End resistance and the end-to-front ratio of a planar contact

PROBLEM

A metal contact of length d and width W lies on a thin conducting sheet. A current I₀ enters the contact region through the sheet at the front edge and leaves through the metal. The far edge is unfed.

(a) Find the voltage between sheet and metal along the contact.
(b) Find the front resistance Rf and the end resistance Re, and show that Re/Rf = 1/cosh(d/LT).
(c) Obtain the transfer length LT, the sheet resistance Rs under the contact and the contact resistivity ρc from Rf, Re, d and W.
(d) Find how an error in the readings passes into LT.
(e) Evaluate the results for a model of a Ti-based contact on n-type 4H-SiC with d = 20 µm, W = 100 µm, Rf = 300 Ω and Re = 225 Ω. These dimensions and readings are set by the problem.

PREMISES AND CONVENTIONS

P1. The contact covers 0 ≤ x ≤ d. The front edge is x = 0 and the far edge is x = d. Nothing varies across the width W.

P2. The state is steady. The sheet is ohmic, with a uniform sheet resistance Rs under the contact, and its potential is uniform through its thickness.

P3. The metal is an equipotential.

P4. The interface is ohmic. The current density from sheet to metal is V(x)/ρc, with uniform ρc, where V(x) is the sheet potential at x minus the metal potential.

P5. I(x) is the conventional current in the sheet, counted positive towards +x. At the edges I(0) = I₀ > 0 and I(d) = 0.

The two resistances are defined by

Rf = V(0)/I₀,  Re = V(d)/I₀.

Rs is in Ω (per square) and ρc in Ω cm². Two abbreviations are used:

LT = √(ρc/Rs),  u = d/LT.

SOLUTION TO (a): THE VOLTAGE PROFILE

Step 1. Ohm's law in the sheet. A slice of length dx and width W has the resistance Rs dx/W. The current I(x) runs towards +x, so the potential falls in that direction:

dV/dx = −(Rs/W) I.  (1)

The metal potential is constant by P3, so the derivative of V equals that of the sheet potential.

Step 2. Conservation of charge. Over the same slice the interface has the area W dx and carries the current (V/ρc) W dx into the metal. In the steady state the sheet current drops by this amount:

dI/dx = −(W/ρc) V.  (2)

Step 3. One equation for V. Differentiating (1) and inserting (2) gives

d²V/dx² = −(Rs/W) dI/dx = (Rs/ρc) V = V/LT².  (3)

Step 4. General solution. Two solutions of (3) are cosh((d − x)/LT) and sinh((d − x)/LT). At x = d the first has value 1 and slope 0, and the second has value 0 and slope −1/LT. Their combinations therefore meet every choice of value and slope at x = d. A linear second-order equation with constant coefficients has one solution for each such choice, so the general solution is

V(x) = A cosh((d − x)/LT) + B sinh((d − x)/LT).  (4)

Step 5. Sheet current. From (1), I = −(W/Rs) dV/dx. Each derivative of (4) brings a factor −1/LT, which cancels the minus sign:

I(x) = [W/(Rs LT)] [A sinh((d − x)/LT) + B cosh((d − x)/LT)].  (5)

Step 6. Boundary conditions. At x = d the bracket in (5) equals B, so I(d) = 0 requires B = 0. At x = 0 the condition I(0) = I₀ then gives

A = I₀ Rs LT/(W sinh u).

Since Rs LT = Rs √(ρc/Rs) = √(Rs ρc), define the resistance

Z = √(Rs ρc)/W.  (6)

The profiles are

V(x) = I₀ Z cosh((d − x)/LT)/sinh u,  (7)
I(x) = I₀ sinh((d − x)/LT)/sinh u.  (8)

Check by total current. The interface current is the integral of (W/ρc)V over the contact. The integral of cosh((d − x)/LT) from 0 to d is LT sinh u, so the total is I₀ W Z LT/ρc. By (6), W Z LT = √(Rs ρc) √(ρc/Rs) = ρc, and the total is I₀, as conservation of charge demands.

SOLUTION TO (b): THE TWO RESISTANCES

Step 7. At x = 0, equation (7) contains cosh u. At x = d it contains cosh 0 = 1. Hence

Rf = Z cosh u/sinh u = [√(Rs ρc)/W] coth(d/LT),  (9)
Re = Z/sinh u = √(Rs ρc)/[W sinh(d/LT)].  (10)

Dividing (10) by (9) removes both Z and sinh u:

Re/Rf = 1/cosh(d/LT).  (11)

The width and the current have dropped out. The ratio depends on the contact length measured in transfer lengths:

u = 1/2: Re/Rf = 0.887
u = 1: Re/Rf = 0.648
u = 2: Re/Rf = 0.266
u = 3: Re/Rf = 0.0993

The voltage at the far edge is not zero although the sheet current there is zero. By (1), zero current makes the slope of V vanish, not V itself.

The front and end resistances nearly coincide for a short contact, whereas for a long one Rf levels off at Z and Re keeps falling, taking the ratio Re/Rf down with it. The curves show Rf/Z, Re/Z and Re/Rf from (9), (10) and (11) against u = d/LT, with a logarithmic vertical axis; in this scaled form no other parameter has to be fixed.

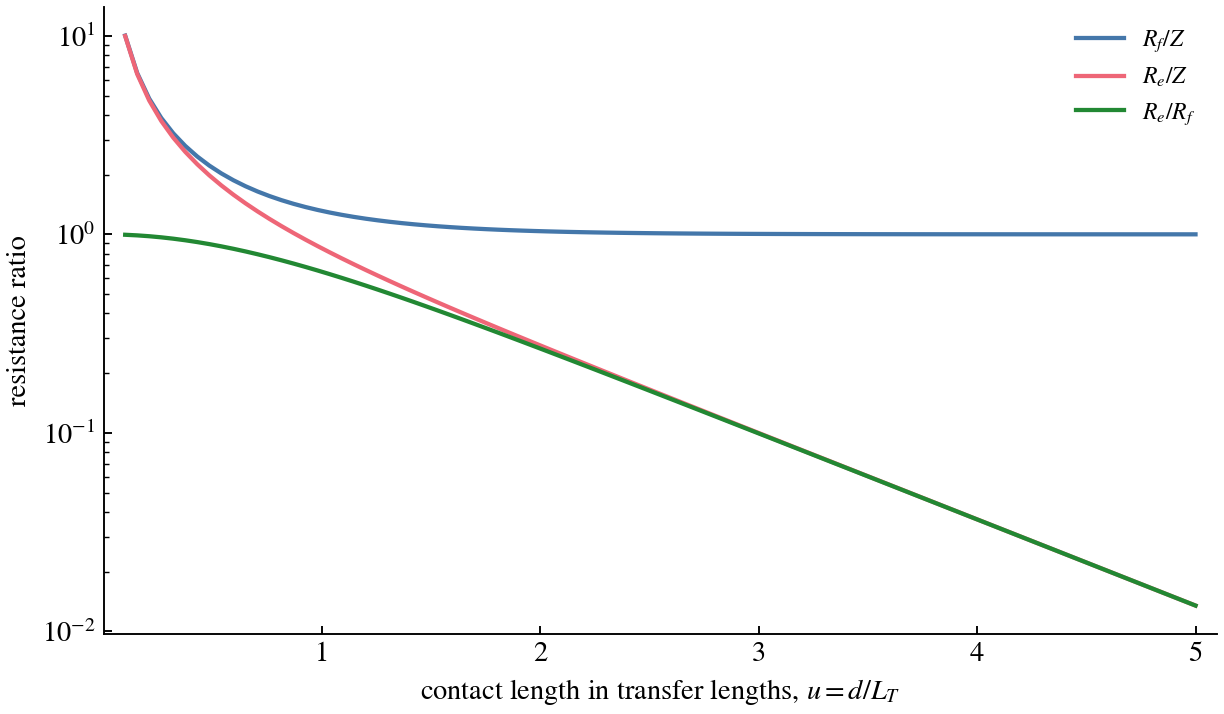

Step 8. How the voltages reach the terminals. For Rf, let two identical contacts of width W face each other across a gap g, whose sheet has the uniform sheet resistance Rg and the same width. Each contact is fed at the edge facing the gap. In the second contact the current is reversed. Equations (1) and (2) are linear, so V and I change sign together and its front resistance is again Rf. The parts are in series:

Rtotal = 2Rf + Rg g/W.  (12)

The straight line of Rtotal against g meets g = 0 at 2Rf. The gap value Rg may differ from Rs.

For Re, place a third contact on the sheet beyond x = d, let the sheet end behind it, and connect it to a voltmeter that draws no current. The third metal takes no net current and nothing passes beyond it, so the sheet current between x = d and the third contact is zero. No voltage drops along that piece of sheet. Under the third contact the solution again has the form (4) and (5), now with its own length and with zero sheet current at both edges. The far edge gives B = 0, and the near edge gives A = 0 because sinh of a positive number is not zero. The third metal is therefore at the sheet potential of x = d. The voltage between the third metal and the fed metal is V(d), and division by I₀ gives Re.

Step 9. Power check of Rf. From (1) and (2),

d(VI)/dx = −(Rs/W) I² − (W/ρc) V².

Integration from 0 to d with I(d) = 0 gives

V(0) I₀ = ∫(Rs/W) I² dx + ∫(W/ρc) V² dx.

The left side is Rf I₀², so Rf accounts for all the heat produced in the sheet under the contact and at the interface. With (7) and ∫₀ᵘ cosh² s ds = u/2 + sinh(2u)/4, the interface part is

I₀² Z [u/2 + sinh(2u)/4]/sinh² u.

The total is I₀² Z cosh u/sinh u = I₀² Z sinh(2u)/(2 sinh² u). The interface share is their quotient:

f = 1/2 + u/sinh(2u).  (13)

SOLUTION TO (c): INVERSION

Step 10. Transfer length. Let r = Rf/Re. Equation (11) reads cosh u = r. For u > 0 the function cosh u rises strictly from 1 without bound, so each r > 1 belongs to one positive u. Writing cosh u = (eᵘ + e⁻ᵘ)/2 and multiplying by 2eᵘ gives

e²ᵘ − 2r eᵘ + 1 = 0,  eᵘ = r ± √(r² − 1).

The product of the two roots is 1, and u > 0 requires the root larger than 1. Therefore

LT = d/ln[r + √(r² − 1)],  r = Rf/Re.  (14)

Two resistances of the contact and its length d determine LT.

Step 11. Sheet resistance and contact resistivity. Squaring (9) and (10) and subtracting gives

Rf² − Re² = Z² (cosh² u − 1)/sinh² u = Z².  (15)

By (6), W Z = √(Rs ρc). Dividing this by LT = √(ρc/Rs) gives Rs, and multiplying it by LT gives ρc:

Rs = W √(Rf² − Re²)/LT,  (16)
ρc = W LT √(Rf² − Re²).  (17)

Equation (16) gives the sheet resistance under the metal, without using the value Rg of the gap.

Step 12. Bounds without a logarithm. Let Vm be the mean of V(x) over the contact. Conservation of charge gives I₀ = W d Vm/ρc, or ρc = W d Vm/I₀. By (7), V falls strictly from V(0) to V(d), so Vm lies between these values:

W d Re < ρc < W d Rf.  (18)

The product W d Rf, which treats the current as uniform over the contact area, therefore overestimates ρc. The product W d Re underestimates it.

SOLUTION TO (d): ERRORS IN THE READINGS

Step 13. Relative error of the ratio. With d fixed, LT = d/u gives dLT/LT = −du/u. From r = cosh u follows dr = sinh u du. Combining these,

dLT/LT = −S dr/r,  S = cosh u/(u sinh u) = coth(u)/u.  (19)

For a short contact, u coth u tends to 1 as u tends to 0, so S approaches 1/u². The two resistances then become nearly equal. Their difference follows from (9) and (10):

Rf − Re = Z (cosh u − 1)/sinh u = Z tanh(u/2).

For small u this tends to Zu/2 = Rs d/(2W). The information on LT sits in this difference, and a small error of the ratio is strongly amplified.

Step 14. Fixed absolute error of Re. Let Re carry a small absolute error δ while Rf is free of error. Then dr/r = −δ/Re, and (19) with (10) gives

dLT/LT = S δ/Re = (δ/Z) cosh u/u.  (20)

For given Z and δ the contact length enters through cosh u/u. Its derivative is (u sinh u − cosh u)/u², which has the sign of u tanh u − 1. The function u tanh u rises strictly from 0 without bound, so the derivative changes sign once, from negative to positive. The error is smallest at

u tanh u = 1,  u = 1.20.  (21)

Under these error premises the best contact length is 1.20 transfer lengths.

SOLUTION TO (e): NUMERICAL ILLUSTRATION

The system is a model of a Ti-based contact on n-type 4H-SiC that obeys P1 to P5. The results belong to this model and are not material constants of 4H-SiC. Here a high ρc means ρc > Rs d², which is the same statement as LT > d.

Ratio:
r = Rf/Re = 300/225 = 1.333.

Transfer length from (14):
u = ln[r + √(r² − 1)] = 0.7954,
LT = d/u = 25.1 µm.

This exceeds d = 20 µm, so the contact is in the high-ρc case defined above.

Characteristic resistance from (15):
Z = √(Rf² − Re²) = 198.4 Ω.

Sheet resistance under the contact from (16):
Rs = W Z/LT = 789 Ω per square.

Contact resistivity from (17):
ρc = W Z LT = 0.00499 Ω cm².

Check with the bounds (18):
W d Re = 0.00450 Ω cm²,
W d Rf = 0.00600 Ω cm².
The value of ρc lies between them.

Heat: equation (13) gives f = 0.838. This fraction of the power Rf I₀² is released at the interface, and the rest in the sheet under the metal.

Error: equation (19) gives S = 1.90. Let the reading of Re be too high by 1 %, with Rf unchanged. To first order LT comes out too high by 1.90 %. Repeating the full evaluation with the altered reading gives

LT = 25.6 µm, too high by 1.94 %,
ρc = 0.00502 Ω cm², too high by 0.61 %,
Rs = 764 Ω per square, too low by 3.18 %.

In this example ρc is the least affected of the three quantities and Rs the most. The cause lies in (16) and (17): raising Re lowers √(Rf² − Re²) and raises LT. The two changes oppose each other in the product that gives ρc and reinforce each other in the quotient that gives Rs.

RESULT

Re = √(Rs ρc)/[W sinh(d/LT)],  Re/Rf = 1/cosh(d/LT),  LT = d/arcosh(Rf/Re).

For the model contact: LT = 25.1 µm, Rs = 789 Ω per square, ρc = 0.00499 Ω cm².